# Weighing two opposite waves

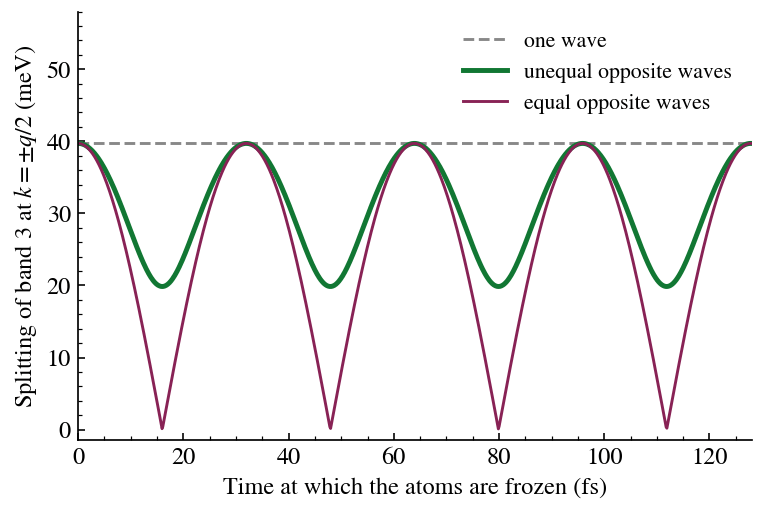

A model crystal, a chain with two atoms per cell, carries lattice vibrations of wavevector $q$. At each instant the atoms are frozen and the electrons settle around them, as in a static DFT+U calculation. The figure shows the resulting splitting of two band states, $k=-q/2$ and $k=+q/2$, which have equal energy in the undistorted chain.

Two waves of the same mode and angular frequency $\omega$ run in opposite directions with amplitudes $A,B\ge 0$. Together they give the displacement pattern the complex amplitude

$$Q(t)=A\,e^{-i\omega t}+B\,e^{i\omega t}.$$

To first order, $Q$ couples the two states through a matrix element $gQ$, with $g$ constant. All three curves have the same $A+B$.

## Exercise

1. For the green curve, find the ratio of the weaker amplitude to the stronger. What share of the vibrational energy does the weaker wave carry?
2. Find the phonon energy $\hbar\omega$.
3. Can the green curve reveal which way the stronger wave travels?

## Solution

**1.** In the degenerate pair, the perturbation has zeros on the diagonal and $gQ$ and its conjugate off it. The levels move by $\pm|gQ|$, so the splitting is $\Delta=2|g||Q|$, with

$$|Q|^2=A^2+B^2+2AB\cos 2\omega t .$$

The crests of the green curve therefore measure $A+B$ and its valleys $|A-B|$. The valleys lie at half the height of the crests. With $b$ the weaker amplitude divided by the stronger,

$$\frac{1-b}{1+b}=\frac12\quad\Rightarrow\quad b=\frac13 .$$

Energy goes as amplitude squared, so the weaker wave holds $b^2/(1+b^2)=1/10$ of it. A wave with a tenth of the energy is enough to halve the splitting twice per vibration.

The shape offers a check. Midway in time between crest and valley the cosine vanishes, so $\Delta^2$ must be the mean of its two extreme values. Square your crest and valley readings, average them, take the root, and compare with the green curve at 8 fs.

**2.** The sharp tips of the dark red curve mark the instants when $Q$ passes through zero. It does so twice per vibration, once in each direction, so one full period spans *two* tip-to-tip intervals. Reading across the tips gives $T\approx64$ fs, and

$$\hbar\omega=\frac{h}{T}\approx\frac{4.136\ \text{eV fs}}{64\ \text{fs}}\approx65\ \text{meV}.$$

The green valleys have the same spacing, so the result holds for that curve too.

**3.** No. Exchanging $A$ and $B$ leaves $|Q|$ unchanged at every instant. In the complex plane, $Q$ runs round an ellipse, and the splitting records only its distance from the centre. The dashed line is the circular case and the dark red curve the ellipse flattened to a line. The green curve fixes the ellipse's axis ratio, but the sense of rotation, which distinguishes the two directions of travel, is lost.